# Supply sensitivity of gate delay in the alpha-power model

Let $t$ be the delay of a gate and $V$ its supply voltage. In the alpha-power model

$$
t(V)=\frac{kV}{(V-V_t)^{\alpha}},\qquad V>V_t>0,\quad \alpha\ge 1,
$$

where the prefactor $k$, the threshold magnitude $V_t$ and the exponent $\alpha$ do not depend on $V$. The logarithmic supply sensitivity is

$$
\boxed{S\equiv\frac{d\ln t}{d\ln V}=\frac{V}{t}\frac{dt}{dV}=1-\frac{\alpha V}{V-V_t}}
$$

**Conventions.** Logarithms are taken of ratios to fixed reference values, which drop out on differentiation. $S$ carries a sign: a negative $S$ means that the gate slows down when the supply falls. "More supply-sensitive" means a larger $|S|$. To first order, a fractional supply change $\delta V/V$ produces a fractional delay change $S\,\delta V/V$.

Two derivations follow. The first starts from the delay law. The second starts from the voltage waveform at a gate output and does not need the delay law.

## Route 1: differentiate the logarithm of the delay law

Take the logarithm of the delay law. The product becomes a sum:

$$
\ln t=\ln k+\ln V-\alpha\ln(V-V_t).
$$

Differentiate with respect to $V$. Since $k$, $\alpha$ and $V_t$ are constants,

$$
\frac{1}{t}\frac{dt}{dV}=\frac{1}{V}-\frac{\alpha}{V-V_t}.
$$

Because $d\ln V=dV/V$, multiplying by $V$ gives the logarithmic derivative:

$$
S=1-\frac{\alpha V}{V-V_t}.
$$

**Sign.** Put both terms over the common denominator:

$$
S=-\frac{(\alpha-1)V+V_t}{V-V_t}.
$$

With $\alpha\ge1$ and $V>V_t>0$, numerator and denominator of the fraction are positive, so $S<0$.

**Trend.** Differentiate $S$ once more:

$$
\frac{dS}{dV}=-\alpha\,\frac{(V-V_t)-V}{(V-V_t)^2}=\frac{\alpha V_t}{(V-V_t)^2}>0.
$$

As $V$ is lowered, $S$ therefore falls. It is already negative, so its magnitude grows. Near threshold, $(V-V_t)S\to-\alpha V_t$, which means that $|S|$ diverges as $\alpha V_t/(V-V_t)$. In the opposite limit, $V\gg V_t$, the sensitivity tends to $1-\alpha$.

## Route 2: follow the shift of a waveform crossing

Consider a gate output that is discharged through an n-type transistor.

- The output node has a fixed capacitance $C$ and starts at the supply voltage $V$.
- At time $\tau=0$ the input steps from 0 to $V$. The pull-up transistor is off from then on.
- The pull-down transistor carries a saturated current $I(V)$, independent of the node voltage until the crossing defined next.
- The delay $t$ is the time at which the node reaches the trip level $\rho V$, with a fixed fraction $0<\rho<1$.
- The supply is constant during the transition.

The current removes charge at a constant rate, so the node voltage is

$$
v(\tau)=V-\frac{I(V)}{C}\tau.
$$

Define the height of the node above its trip level:

$$
e(\tau,V)=v(\tau)-\rho V=(1-\rho)V-\frac{I(V)}{C}\tau.
$$

The delay is fixed by $e(t,V)=0$, which is the charge balance

$$
(1-\rho)CV=I(V)\,t.
$$

**Shift the supply.** Repeat the transition with the supply at $V+\delta V$, and look at the node at the old crossing time $t$. Write $g=dI/dV$ for the change of current per unit change of the input's high level. To first order, the node now stands above the new trip level by

$$
\delta e=\left[(1-\rho)-\frac{g\,t}{C}\right]\delta V.
$$

The first term is the extra distance that the node has to fall. The second is the extra fall produced by the larger current during the time $t$.

**Convert height to time.** The node falls at the rate $I/C$. Clearing the height $\delta e$ therefore takes the additional time

$$
\delta t=\frac{C}{I}\,\delta e=\frac{C}{I}\left[(1-\rho)-\frac{g\,t}{C}\right]\delta V.
$$

A negative $\delta t$ means that the crossing comes earlier. The change of the rate $I/C$ itself would multiply a height that is already of first order, so it enters $\delta t$ at second order.

**Form the sensitivity.** Multiply by $V/(t\,\delta V)$:

$$
S=\frac{(1-\rho)CV}{I\,t}-\frac{gV}{I}.
$$

By the charge balance, the first term equals 1. Hence

$$
S=1-\frac{gV}{I}.
$$

The capacitance and the trip fraction have dropped out. The term $+1$ comes from the voltage swing, which grows in proportion to the supply. The term $-gV/I$ comes from the drive current.

**Insert the current law.** In the alpha-power model the saturated current is $I=K(V-V_t)^\alpha$, with constant $K$. A supply shift multiplies it by

$$
\frac{I(V+\delta V)}{I(V)}=\left(1+\frac{\delta V}{V-V_t}\right)^{\alpha}
=1+\frac{\alpha\,\delta V}{V-V_t}+O(\delta V^2).
$$

The coefficient of $\delta V$ is $g/I$, so $gV/I=\alpha V/(V-V_t)$ and

$$
S=1-\frac{\alpha V}{V-V_t}.
$$

**Trend.** Write the current term as

$$
\frac{gV}{I}=\frac{\alpha}{1-V_t/V}.
$$

Lowering $V$ towards $V_t$ raises $V_t/V$ towards 1 and shrinks the denominator towards zero. The current term exceeds $\alpha\ge1$, so it outweighs the swing term at every $V>V_t$. Its growth is the growth of $|S|$.

A rising output gives the same result. The node then climbs from 0 through a fixed fraction of $V$, and $K$, $V_t$ and $\alpha$ are those of the p-type transistor, with $V_t$ taken as a magnitude.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Starting point | Delay law $t=kV/(V-V_t)^\alpha$ | Charge balance at the output node |
| Constant as $V$ changes | $k$, $V_t$, $\alpha$ | $C$, $\rho$, $K$, $V_t$, $\alpha$ |
| Input waveform | No separate assumption | Step from 0 to $V$ |
| Transistor current | No separate assumption | Saturated until the crossing; opposing transistor off |
| Where the power law enters | At the start | At the last step |

Route 1 needs no picture of the switching event. Any circuit whose delay obeys the stated law has the stated sensitivity.

Route 2 needs more circuit premises, but it does not presuppose the delay law. Solving its charge balance for $t$ produces that law, with $k=(1-\rho)C/K$. Its intermediate result $S=1-gV/I$ holds for any differentiable, positive $I(V)$ under the same circuit premises. A different current law can be inserted there.

Both routes share the premise of a threshold that does not move with the supply. If $V_t$ is instead a differentiable function of $V$, the overdrive $V-V_t$ changes by $(1-dV_t/dV)\,\delta V$. Either route then gives

$$
S=1-\frac{\alpha V}{V-V_t}\left(1-\frac{dV_t}{dV}\right).
$$

A threshold that falls as the supply rises has $dV_t/dV<0$ and makes $|S|$ larger at the same $V$ and $V_t$.

## A 0.75 V FinFET critical path

Take a model path at a nominal supply of 0.75 V. Its parameters are an assumed threshold of 0.30 V and an assumed exponent of 1.3, common to all stages. All stages see the same supply. The path delay is a sum of stage delays,

$$
T=\sum_i \frac{k_iV}{(V-V_t)^\alpha}=\left(\sum_i k_i\right)\frac{V}{(V-V_t)^\alpha},
$$

so the path has the same $S$ as each stage. The model gives these values:

| Supply (V) | Current term $gV/I$ | Sensitivity $S$ |
|---:|---:|---:|
| 0.75 | 2.17 | −1.17 |
| 0.65 | 2.41 | −1.41 |
| 0.55 | 2.86 | −1.86 |
| 0.45 | 3.90 | −2.90 |

At the nominal supply, a droop of one percent lengthens the path by 1.17 percent to first order.

**Supply for a given sensitivity limit.** Suppose that $|S|$ may not exceed a limit $m>\alpha-1$. Setting $S=-m$ gives $(1+m)(V-V_t)=\alpha V$, hence

$$
V_{\min}=\frac{(1+m)V_t}{1+m-\alpha}.
$$

Since $|S|$ falls with rising $V$, every supply at or above $V_{\min}$ meets the limit. For $m=$ 2, the model path needs at least 0.529 V.

## Finite droop: the linear estimate is optimistic

Let the supply drop from $V_0$ to $V_1=(1-\delta)V_0$, with $V_1>V_t$, and stay there while the path switches. Integrating the sensitivity gives

$$
\ln\frac{t(V_1)}{t(V_0)}=-\int_{V_1}^{V_0}S(V)\,\frac{dV}{V}.
$$

Below $V_0$ the sensitivity is more negative than $S_0=S(V_0)$. Replacing $S(V)$ by $S_0$ therefore makes the right-hand side smaller:

$$
\frac{t(V_1)}{t(V_0)}>(1-\delta)^{S_0}.
$$

For $0<\delta<1$, $-\ln(1-\delta)>\delta$. With $S_0<0$ this leads to

$$
(1-\delta)^{S_0}>e^{|S_0|\delta}>1+|S_0|\delta.
$$

The linear estimate thus lies below the delay that the model itself predicts.

Apply this to a path with a nominal delay of 375 ps and an available time of 400 ps. The supply droops by 40 mV, which is 5.33 percent of its nominal value.

| Calculation | Path delay (ps) |
|---|---:|
| Linear estimate, $1+\lvert S_0\rvert\delta$ | 398.3 |
| Constant sensitivity, $(1-\delta)^{S_0}$ | 399.8 |
| Full delay law | 400.7 |

The first two calculations pass the path, and the full delay law fails it. For a finite droop, evaluate the ratio

$$
\frac{t(V_1)}{t(V_0)}=\frac{V_1}{V_0}\left(\frac{V_0-V_t}{V_1-V_t}\right)^{\alpha}
$$

and use $S_0$ for the first-order slope.

Path delay is plotted against the supply droop for the full delay law and the two estimates, with the nominal supply of 0.75 V, the nominal delay of 375 ps, $V_t=$ 0.30 V and $\alpha=$ 1.3 held fixed. The three curves leave zero droop with the same slope and then separate. The full delay law rises most steeply, and the linear estimate falls furthest below it.

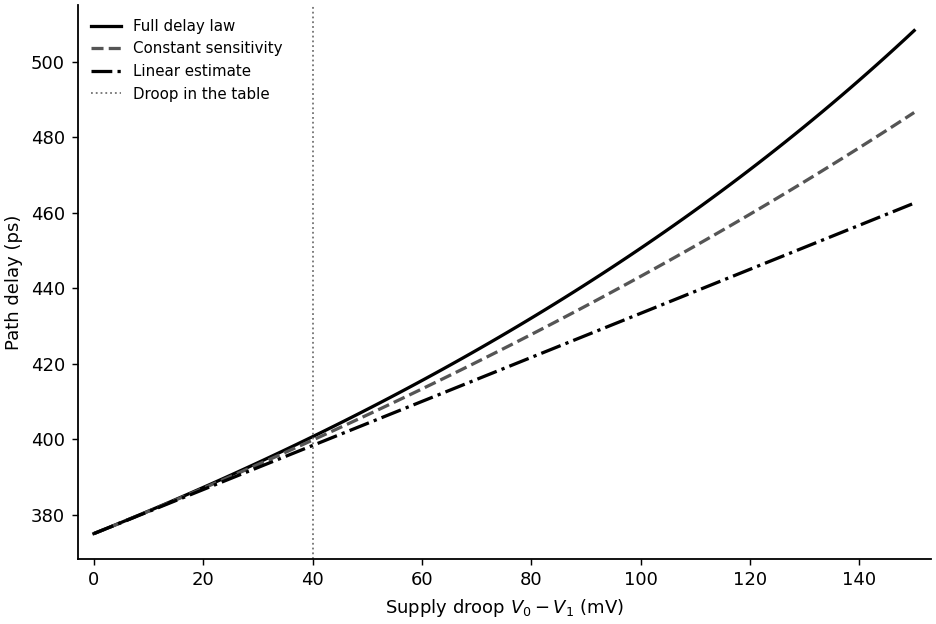

## Paths with more than one threshold

If the stages have different thresholds, differentiate the sum $T=\sum_i t_i$:

$$
S_{\text{path}}=\frac{V}{T}\sum_i\frac{dt_i}{dV}=\sum_i\frac{t_i}{T}\,S_i.
$$

The path sensitivity is the average of the stage sensitivities, weighted by each stage's share of the delay.

As an example, let an assumed fraction 0.4 of the nominal delay come from stages with a higher assumed threshold of 0.36 V. The remaining stages keep the threshold of 0.30 V, and the exponent is unchanged. At 0.75 V the higher-threshold stages have $S=$ −1.50, the others have $S=$ −1.17, and the path has $S_{\text{path}}=$ −1.30. Moving delay into the higher-threshold stages makes this path more supply-sensitive.